\section{Bilayer thermal cloak by scattering cancellation}

An insulated cavity forces heat to flow around it and so distorts the temperature field of its host. A conducting shell of suitable conductivity cancels this distortion. The shell conductivity is derived here for a cylinder ($d=2$) and a sphere ($d=3$) together. The result is then extended to a sphere whose core conducts weakly.

\subsection{Premises and conventions}

The cavity has radius $b$ and the shell occupies $b<r<c$. The host fills $r>c$. The premises are:
\begin{itemize}
\item The state is steady and there are no heat sources.
\item Heat flows by conduction, with flux $\mathbf q=-k\nabla T$.
\item Shell and host have uniform, isotropic, temperature-independent conductivities $k_s>0$ and $k_b>0$.
\item The contact between shell and host has no thermal resistance, so $T$ and $k\,\partial T/\partial r$ are continuous at $r=c$.
\item No heat crosses $r=b$.
\item Far away the temperature approaches $T_0+Gz$, with $G$ a constant gradient and $z=r\cos\theta$. The deviation from this form tends to zero as $r\to\infty$.
\end{itemize}
For $d=2$ the gradient is perpendicular to the cylinder axis, nothing varies along that axis, and $r,\theta$ are plane polar coordinates. For $d=3$ they are the spherical radius and polar angle.

The name \emph{bilayer} refers to two layers: an insulating one, whose outer surface is $r=b$, and the conducting shell around it. An object may sit inside the insulating layer.

\subsection{The dipole solutions}

Within each uniform region energy conservation, $\nabla\cdot\mathbf q=0$, gives Laplace's equation. The applied field varies as $\cos\theta$, and the boundaries do not depend on $\theta$. We therefore try
\begin{equation}
T=T_0+g(r)\cos\theta .
\end{equation}
The radial part of the Laplacian in $d$ dimensions is $g''+(d-1)g'/r$. The angular part acting on $\cos\theta$ must give $-(d-1)\cos\theta/r^2$ times $g$, because $r\cos\theta=z$ is itself harmonic. Hence
\begin{equation}
g''+\frac{d-1}{r}\,g'-\frac{d-1}{r^2}\,g=0 .
\end{equation}
Inserting $g=r^p$ gives
\begin{equation}
p(p-1)+(d-1)p-(d-1)=(p-1)(p+d-1)=0 ,
\end{equation}
so $p=1$ or $p=1-d$. The first solution is a uniform gradient and the second is a dipole field. In the two regions,
\begin{align}
g(r)&=Ar+Br^{1-d}, & b<r<c, \label{eq:shell}\\
g(r)&=Gr+Dr^{1-d}, & r>c. \label{eq:host}
\end{align}
The coefficient of $r$ in the host is fixed by the far field. The coefficient $D$ measures the distortion, and the cloak requires $D=0$.

\subsection{Matching at the two surfaces}

At the insulated surface $g'(b)=0$. Equation \eqref{eq:shell} then gives
\begin{equation}
A-(d-1)Bb^{-d}=0
\quad\Longrightarrow\quad
B=\frac{A\,b^d}{d-1}. \label{eq:B}
\end{equation}
Let $f=(b/c)^d$, the fraction of the volume inside $r=c$ that the cavity takes up. With \eqref{eq:B}, continuity of temperature at $r=c$, divided by $c$, reads
\begin{equation}
A\left(1+\frac{f}{d-1}\right)=G+\frac{D}{c^d}, \label{eq:temp}
\end{equation}
and continuity of $k\,\partial T/\partial r$ reads
\begin{equation}
k_sA(1-f)=k_b\left[G-(d-1)\frac{D}{c^d}\right]. \label{eq:flux}
\end{equation}
Define
\begin{equation}
k_e=k_s\,\frac{1-f}{1+f/(d-1)} . \label{eq:ke}
\end{equation}
Multiplying \eqref{eq:temp} by $k_e$ turns its left side into that of \eqref{eq:flux}. Equating the right sides eliminates $A$:
\begin{equation}
k_e\left(G+\frac{D}{c^d}\right)=k_b\left[G-(d-1)\frac{D}{c^d}\right].
\end{equation}
Collecting the terms in $D$ gives
\begin{equation}
\frac{D}{c^d}=\frac{k_b-k_e}{k_e+(d-1)k_b}\,G . \label{eq:D}
\end{equation}

The quantity $k_e$ has a direct meaning. A solid body of radius $c$ and uniform conductivity $k$ has $g=Er$ inside. Its matching conditions are $E=G+D/c^d$ and $kE=k_b[G-(d-1)D/c^d]$, which lead to \eqref{eq:D} with $k$ in place of $k_e$. To the host, the cavity with its shell is therefore equivalent, under the applied uniform gradient, to a solid body of conductivity $k_e$.

\subsection{The cloaking condition}

Since $0<f<1$, $k_e$ is positive and the denominator of \eqref{eq:D} cannot vanish. For $G\ne0$, $D=0$ therefore holds if and only if $k_e=k_b$. Solving \eqref{eq:ke} for the shell conductivity and multiplying numerator and denominator by $(d-1)c^d$ gives
\begin{equation}
k_s=k_b\,\frac{(d-1)c^d+b^d}{(d-1)(c^d-b^d)} . \label{eq:cloak}
\end{equation}
The two cases are
\begin{align}
k_s&=k_b\,\frac{c^2+b^2}{c^2-b^2} && (d=2), \label{eq:2d}\\
k_s&=k_b\,\frac{2c^3+b^3}{2(c^3-b^3)} && (d=3). \label{eq:3d}
\end{align}
With this choice $T=T_0+Gz$ throughout $r\ge c$. The condition contains neither $G$ nor the direction of the gradient, so a given shell works for every strength and, in the cylinder for every transverse direction, in the sphere for every direction, of a uniform applied gradient.

\subsection{Uniqueness and the protected interior}

The trial form has produced a solution. To show that it is the solution, let $u$ be the difference of two solutions with the same $T_0$ and $G$. Then $u\to0$ at infinity, and its expansion in decaying harmonics for $r>c$ shows that $|u|$ is bounded by a constant times $1/r$ and $|\nabla u|$ by a constant times $1/r^2$. Multiply $\nabla\cdot(k\nabla u)=0$ by $u$ and integrate over $b<r<R$, with $R>c$. The contributions from the two sides of $r=c$ cancel by continuity, and the surface $r=b$ contributes nothing because the flux there is zero. What remains is
\begin{equation}
\int_{b<r<R}k|\nabla u|^2\,dV=\oint_{r=R}k_b\,u\,\frac{\partial u}{\partial r}\,dS .
\end{equation}
The surface grows as $R^{d-1}$ and the integrand is bounded by a constant times $R^{-3}$, so the right side vanishes as $R\to\infty$ for $d=2$ and $d=3$. Hence $\nabla u=0$, and $u=0$ follows from its value at infinity.

The same identity applies to a connected object inside the insulating layer. If the object has no heat sources and no heat crosses its surface, then $\int k|\nabla T|^2\,dV=0$, and its steady temperature is uniform. The object does not enter \eqref{eq:cloak}, because the shell meets it through the condition $g'(b)=0$ alone.

\subsection{How the shell replaces the missing host}

For the sphere, the heat crossing the midplane $z=0$ shows what the shell does. In the shell, \eqref{eq:shell} and \eqref{eq:B} give
\begin{equation}
T-T_0=Az\left(1+\frac{b^3}{2r^3}\right).
\end{equation}
On the midplane $\partial T/\partial z=A[1+b^3/(2r^3)]$. The heat current through the ring $b<r<c$, taken in the direction of falling temperature, is
\begin{align}
\int_b^c k_sA\left(1+\frac{b^3}{2r^3}\right)2\pi r\,dr
&=\pi k_sA\left[c^2-b^2+b^3\left(\frac1b-\frac1c\right)\right]\nonumber\\
&=\pi c^2k_sA(1-f).
\end{align}
When $D=0$, \eqref{eq:flux} turns this into $\pi c^2k_bG$. That is the current which a full disc of host material of radius $c$ would carry. The shell thus conducts its own share and that of the cavity.

\subsection{Choosing the thickness}

If the two materials are given, \eqref{eq:cloak} fixes the geometry instead. Setting $k_e=k_b$ in \eqref{eq:ke} and solving for $f$ gives
\begin{equation}
f=\frac{(d-1)(k_s-k_b)}{(d-1)k_s+k_b},
\qquad c=b\,f^{-1/d}. \label{eq:f}
\end{equation}
A shell with $0<f<1$ exists if and only if $k_s>k_b$.

For a thin shell write $c=b+t$. As $t/b\to0$, the numerator of the fraction in \eqref{eq:cloak} tends to $d\,b^d$, while $c^d-b^d$ behaves as $d\,b^{d-1}t$. With $b$ and $k_b$ fixed,
\begin{equation}
k_st\;\longrightarrow\;\frac{k_bb}{d-1}. \label{eq:thin}
\end{equation}
In this limit conductivity and thickness enter through their product, the sheet conductance of the shell.

The exact curves level off towards $k_s=k_b$ as the shell thickens, whereas the thin-shell lines continue below it. Plotted is the ratio $k_s/k_b$ needed for cloaking against $t/b$, from \eqref{eq:cloak} and from \eqref{eq:thin}, for the cylinder and the sphere. At equal $t/b$ the cylinder needs the more conductive shell.

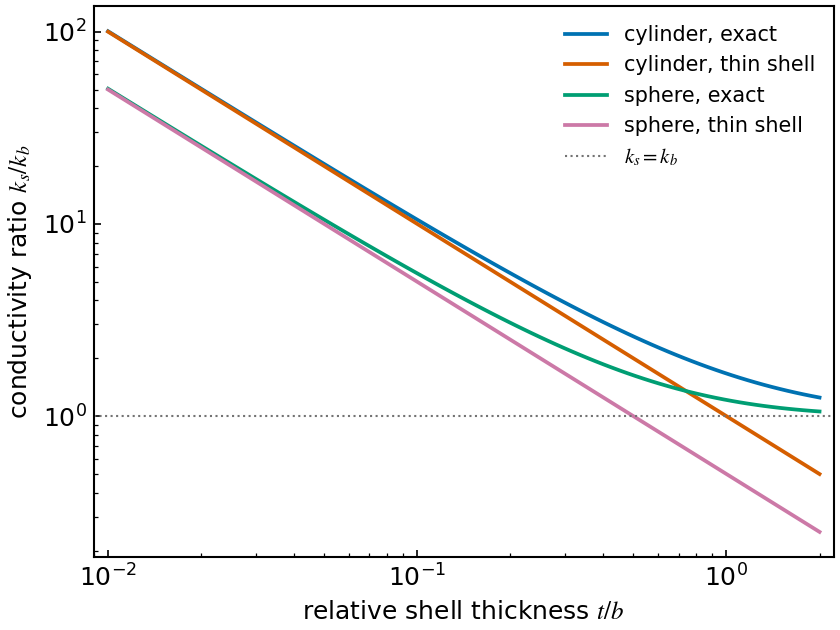

\subsection{A sphere with a weakly conducting core}

Let the core of the sphere now have a uniform conductivity $k_i$, with $0\le k_i<k_b<k_s$, and perfect thermal contact with the shell. The dipole solution $r^{-2}$ is singular at the centre, so $g=Er$ in the core. Matching at $r=b$ gives
\begin{equation}
E=A+\frac{B}{b^3},\qquad
k_iE=k_s\left(A-\frac{2B}{b^3}\right).
\end{equation}
Eliminating $E$ yields
\begin{equation}
\frac{B}{b^3}=\eta A,\qquad
\eta=\frac{k_s-k_i}{2k_s+k_i}. \label{eq:eta}
\end{equation}
For $k_i=0$ this gives $\eta=\tfrac12$, in agreement with \eqref{eq:B}. The conditions at $r=c$ become
\begin{equation}
A(1+\eta f)=G+\frac{D}{c^3},\qquad
k_sA(1-2\eta f)=k_b\left(G-\frac{2D}{c^3}\right).
\end{equation}
They have the former structure, so \eqref{eq:D} holds for $d=3$ with $k_e$ replaced by
\begin{equation}
k_c=k_s\,\frac{1-2\eta f}{1+\eta f}. \label{eq:kc}
\end{equation}
Raising $k_i$ lowers $\eta$ and thereby raises $k_c$. A shell designed for a perfectly insulating core therefore has $k_c>k_b$ when $k_i>0$, and $D/G$ is negative.

Cancellation is restored by solving $k_c=k_b$ for $f$:
\begin{equation}
f=\frac{1}{\eta}\,\frac{k_s-k_b}{2k_s+k_b}. \label{eq:f1}
\end{equation}
Because $(k_s-k)/(2k_s+k)$ decreases with $k$, the condition $k_i<k_b$ ensures $f<1$. Since $\eta<\tfrac12$ for $k_i>0$, this $f$ exceeds that of \eqref{eq:f}, and the corrected shell is thinner.

\subsection{Illustration: a copper shell round an air sphere in stainless steel}

Consider a model of a thin copper shell round an air sphere in stainless steel. Its conductivities are assumed parameters: $k_s=$ 400 W/(m\,K) for the shell, $k_b=$ 15 W/(m\,K) for the host and $k_i=$ 0.025 W/(m\,K) for the air. The results below belong to this model. Heat crosses the air by conduction alone, and all contacts are perfect. The sphere has radius $b=$ 10 mm, and the applied gradient is $G=$ 1 K/mm.

First treat the air as a perfect insulator. Equation \eqref{eq:f} gives $f=$ 0.9448 and $c=$ 10.191 mm, so the shell thickness is 0.191 mm. The thin-shell relation \eqref{eq:thin} gives 0.188 mm.

Now restore the conductivity of the air while keeping this shell. The distortion $Dr^{-2}\cos\theta$ has its greatest magnitude in the host at $r=c$ on the $z$ axis, namely
\begin{equation}
\Delta T=\frac{|D|}{c^2}
=\frac{|k_b-k_c|}{k_c+2k_b}\,|G|\,c .
\end{equation}
With $k_c$ from \eqref{eq:kc} this is 0.00555 K. For the bare air sphere, $k_c$ is replaced by $k_i$ and $c$ by $b$, and the greatest distortion is 4.99 K. The shell reduces it by a factor of 899.

Finally, \eqref{eq:f1} gives the thickness that cancels the distortion with the conducting air included. It is smaller than the first design by 318 nm. With that correction $D=0$, and the model host has the undisturbed field $T_0+Gz$ everywhere outside the shell.